\section{Thermal healing length of a film on an insulating layer}

\subsection{Statement}

A film of thickness $t_f$ and in-plane thermal conductivity $k_f$ lies on an insulating layer of thickness $t_i$ and conductivity $k_i$. The lower face of the insulator is held at the temperature $T_0$ of the substrate. A straight line source in the film, at $x=0$ and parallel to $y$, releases the steady power $P'$ per unit length. Under premises 1 to 5 below, the temperature rise $\theta=T-T_0$ of the film is
\begin{equation}
\theta(x)=\theta_0\,e^{-|x|/H},
\label{eq:profile}
\end{equation}
with the thermal healing length
\begin{equation}
H=\sqrt{\frac{k_f t_f t_i}{k_i}}
\label{eq:H}
\end{equation}
and the peak rise
\begin{equation}
\theta_0=\frac{P'H}{2k_f t_f}=\frac{P'}{2}\sqrt{\frac{t_i}{k_i k_f t_f}} .
\label{eq:peak}
\end{equation}

If the same power is spread evenly over a strip of width $w$, the peak rise, found at the centre of the strip, becomes
\begin{equation}
\theta_w=\frac{P'H^2}{w\,k_f t_f}\left(1-e^{-w/(2H)}\right).
\label{eq:width}
\end{equation}

\subsection{Premises and conventions}

The coordinate $x$ runs in the film plane across the source, $y$ runs along the source, and $z$ points upward from the substrate surface at $z=0$. Lateral heat flow is counted positive toward $+x$.

\begin{enumerate}
\item The state is steady, nothing depends on $y$, and the layers extend without limit in $x$. The temperature rise stays bounded as $|x|\to\infty$.
\item Heat flow obeys Fourier's law with constant $k_f$ and $k_i$.
\item The temperature in the film is uniform across its thickness, so that it depends on $x$ alone. The upper face of the film passes no heat.
\item In the insulator, heat flows along $z$ alone, and there is no source.
\item Temperature is continuous at the interface between film and insulator, and the substrate surface is isothermal at $T_0$.
\end{enumerate}

\subsection{Proof}

\paragraph{Heat loss to the substrate.}
By premises 2 and 4, the temperature in the insulator satisfies $\partial^2T/\partial z^2=0$ at each $x$, so it is linear in $z$. Premise 5 fixes its end values: $T_0$ at $z=0$ and $T_0+\theta(x)$ at $z=t_i$. The downward heat flux per unit area is therefore
\begin{equation}
q(x)=\frac{k_i}{t_i}\,\theta(x).
\label{eq:loss}
\end{equation}

\paragraph{Balance in the film.}
The lateral heat flow through the full film thickness, per unit length in $y$, is
\begin{equation}
Q(x)=-k_f t_f\frac{d\theta}{dx}.
\label{eq:Q}
\end{equation}
Consider a piece of film between $x_1$ and $x_2$ that does not contain the source. No heat passes its upper face, so what enters laterally and does not leave laterally must go down:
\begin{equation}
Q(x_1)-Q(x_2)=\int_{x_1}^{x_2}q(x)\,dx .
\end{equation}
This holds for every such interval, hence $-dQ/dx=q$. Inserting \eqref{eq:loss} and \eqref{eq:Q} gives
\begin{equation}
k_f t_f\frac{d^2\theta}{dx^2}=\frac{k_i}{t_i}\,\theta ,
\qquad\text{or}\qquad
\frac{d^2\theta}{dx^2}=\frac{\theta}{H^2},
\label{eq:ode}
\end{equation}
where $H$ is the length defined in \eqref{eq:H}.

\paragraph{Solution on each side.}
For $x>0$ the general solution of \eqref{eq:ode} is $A\,e^{-x/H}+B\,e^{x/H}$. Boundedness as $x\to\infty$ requires $B=0$. For $x<0$ the same argument leaves $A'e^{x/H}$. The film temperature is continuous at $x=0$, so $A=A'=\theta_0$. This is the profile \eqref{eq:profile}.

\paragraph{Strength of the source.}
Take the heat balance of the piece $-\varepsilon<x<\varepsilon$, which contains the source:
\begin{equation}
P'=Q(\varepsilon)-Q(-\varepsilon)+\int_{-\varepsilon}^{\varepsilon}\frac{k_i}{t_i}\,\theta\,dx .
\end{equation}
Since $\theta$ is bounded, the integral vanishes as $\varepsilon\to0$. From \eqref{eq:profile} and \eqref{eq:Q}, the flows just beside the source are $Q(0^+)=k_f t_f\theta_0/H$ and $Q(0^-)=-k_f t_f\theta_0/H$. Therefore
\begin{equation}
P'=\frac{2k_f t_f\,\theta_0}{H},
\end{equation}
which rearranges to the first form of \eqref{eq:peak}. Substituting \eqref{eq:H} gives the second form.

\paragraph{Source of finite width.}
Equation \eqref{eq:ode} and its source condition are linear, so the rises due to several sources add. Divide the strip $-w/2<s<w/2$ into line sources of strength $P'\,ds/w$. Each contributes at $x=0$ according to \eqref{eq:profile} and \eqref{eq:peak}:
\begin{equation}
\theta_w=\frac{P'}{w}\,\frac{H}{2k_f t_f}\int_{-w/2}^{w/2}e^{-|s|/H}\,ds .
\end{equation}
The integral equals $2H\left(1-e^{-w/(2H)}\right)$, which proves \eqref{eq:width}. The centre is the hottest place because the function $e^{-|s|/H}$ is even and falls with $|s|$: an interval of fixed width $w$ encloses the largest area under it when centred at $s=0$. As $w\to0$, the bracket in \eqref{eq:width} tends to $w/(2H)$ and $\theta_w$ returns to $\theta_0$. For $w>0$ the inequality $1-e^{-u}<u$, with $u=w/(2H)$, gives $\theta_w<\theta_0$.

\subsection{Consequences}

\paragraph{Where the heat goes down.}
The power per unit length that enters the insulator within the distance $d$ on both sides of a line source is
\begin{equation}
2\int_0^d\frac{k_i}{t_i}\,\theta_0e^{-x/H}\,dx
=\frac{2k_iH\theta_0}{t_i}\left(1-e^{-d/H}\right)
=P'\left(1-e^{-d/H}\right),
\end{equation}
where the last step uses $k_i/t_i=k_f t_f/H^2$ and \eqref{eq:peak}. For $d\to\infty$ the full power $P'$ is recovered. Within $d=H$ the fraction is $1-e^{-1}$.

\paragraph{Equivalent strip.}
The same substitution turns the peak rise into
\begin{equation}
\frac{\theta_0}{P'}=\frac{t_i}{k_i\,(2H)} .
\end{equation}
The line source thus has the thermal resistance of an insulator strip of width $2H$ crossed by a uniform vertical flux.

\paragraph{Scaling.}
At fixed conductivities and power, a fourfold insulator thickness doubles both $H$ and $\theta_0$. A fourfold film thickness doubles $H$ and halves $\theta_0$.

\subsection{Decay length with two-dimensional conduction}

The decay length can be tested by dropping two premises: uniform temperature across the film, and purely vertical flow in the insulator. For this test both layers are isotropic, with conductivities $k_f$ and $k_i$. Away from the source, $\theta(x,z)$ then obeys Laplace's equation in each layer. Separated solutions that decay as $e^{-\kappa|x|}$ have the vertical form
\begin{equation}
\theta\propto
\begin{cases}
a\,\sin(\kappa z), & 0<z<t_i,\\[2pt]
b\,\cos\!\left[\kappa(t_i+t_f-z)\right], & t_i<z<t_i+t_f .
\end{cases}
\end{equation}
The sine vanishes at the isothermal substrate, and the cosine has zero slope at the upper face. Continuity of temperature and of vertical flux at $z=t_i$ requires
\begin{equation}
a\sin(\kappa t_i)=b\cos(\kappa t_f),\qquad
k_i a\cos(\kappa t_i)=k_f b\sin(\kappa t_f).
\end{equation}
A solution with $a$ and $b$ not both zero exists if the determinant of this system vanishes, that is, if
\begin{equation}
\tan(\kappa t_i)\tan(\kappa t_f)=\frac{k_i}{k_f}=\frac{t_i t_f}{H^2}.
\label{eq:mode}
\end{equation}
While both arguments lie between $0$ and $\pi/2$, the left side rises steadily from zero without bound. It therefore meets the right side once, at the smallest positive root $\kappa_1$. The length $1/\kappa_1$ is the longest decay length of the separated solutions.

Since $\tan u>u$ for $0<u<\pi/2$, equation \eqref{eq:mode} gives $\kappa_1^2t_it_f<t_it_f/H^2$, hence $1/\kappa_1>H$. For $t_i/H$ and $t_f/H$ both small, the arguments are small too. The expansion $\tan u=u+u^3/3+\dots$ then turns \eqref{eq:mode} into
\begin{equation}
\kappa_1^2H^2\left[1+\tfrac13\kappa_1^2(t_i^2+t_f^2)+\dots\right]=1 .
\end{equation}
Replacing $\kappa_1$ by $1/H$ inside the bracket and taking the square root yields
\begin{equation}
\frac{1}{\kappa_1}=H\left[1+\frac{t_i^2+t_f^2}{6H^2}+\dots\right].
\label{eq:correction}
\end{equation}
The healing length \eqref{eq:H} is thus the leading term of the two-dimensional decay length when both layers are thin compared with $H$.

\subsection{Illustration: transistor layer on buried oxide}

A model silicon-on-insulator stack has a silicon film of thickness 100 nm on a buried oxide of thickness 400 nm. The compiled thermal conductivity of bulk silicon is 130 W/(m K) (Ioffe Institute; temperature not stated). The conductivity of the thin film is assumed to be the fraction 0.5 of this value, so $k_f$ is 65 W/(m K). The oxide is assigned the assumed conductivity 1.4 W/(m K). A long transistor finger releases 200 W per metre of its length.

Equation \eqref{eq:H} gives the healing length
\begin{equation}
H=\sqrt{\frac{k_f t_f t_i}{k_i}}=\text{1.36 }\mu\text{m},
\end{equation}
and \eqref{eq:peak} gives the peak rise of a line source
\begin{equation}
\theta_0=\frac{P'H}{2k_f t_f}=\text{21.0 K}.
\end{equation}

If the heat is released over a strip of width 100 nm, equation \eqref{eq:width} lowers the peak to 20.6 K. At a distance of 2000 nm from the line source, the profile \eqref{eq:profile} leaves a rise of 4.83 K. By linearity, this amount adds to the temperature of a parallel finger at that distance.

For the same stack, the smallest root of \eqref{eq:mode} gives a two-dimensional decay length of 1.38 $\mu$m, which exceeds $H$ by 1.5 percent. These results belong to the model stack with its assumed film and oxide conductivities.

The two-dimensional decay length $1/\kappa_1$ pulls away from the healing length $H$ as the oxide thickens. Both are plotted against the oxide thickness $t_i$, with the film thickness held at 100 nm and the conductivities at $k_f=$ 65 W/(m K) and $k_i=$ 1.4 W/(m K). At the oxide thickness of the model stack, marked by the vertical line, the two curves still nearly coincide.

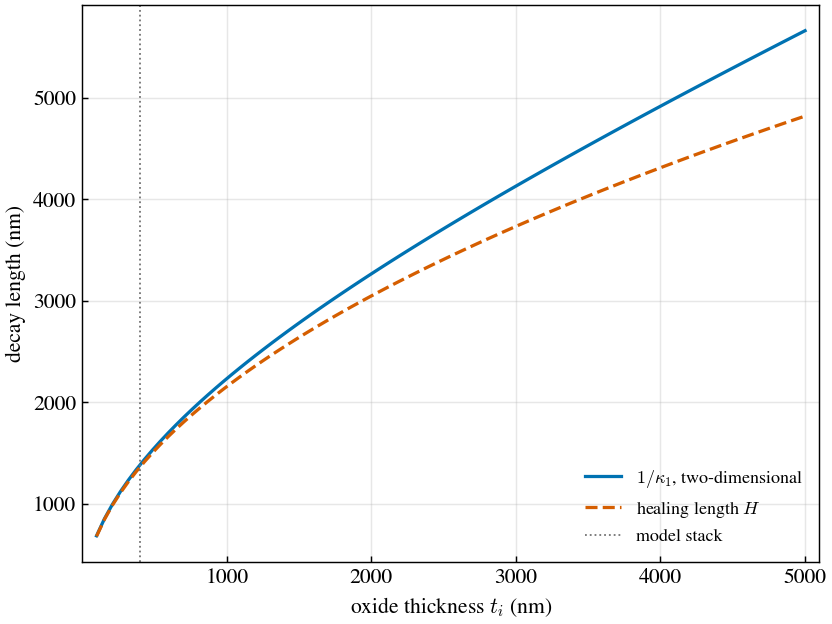

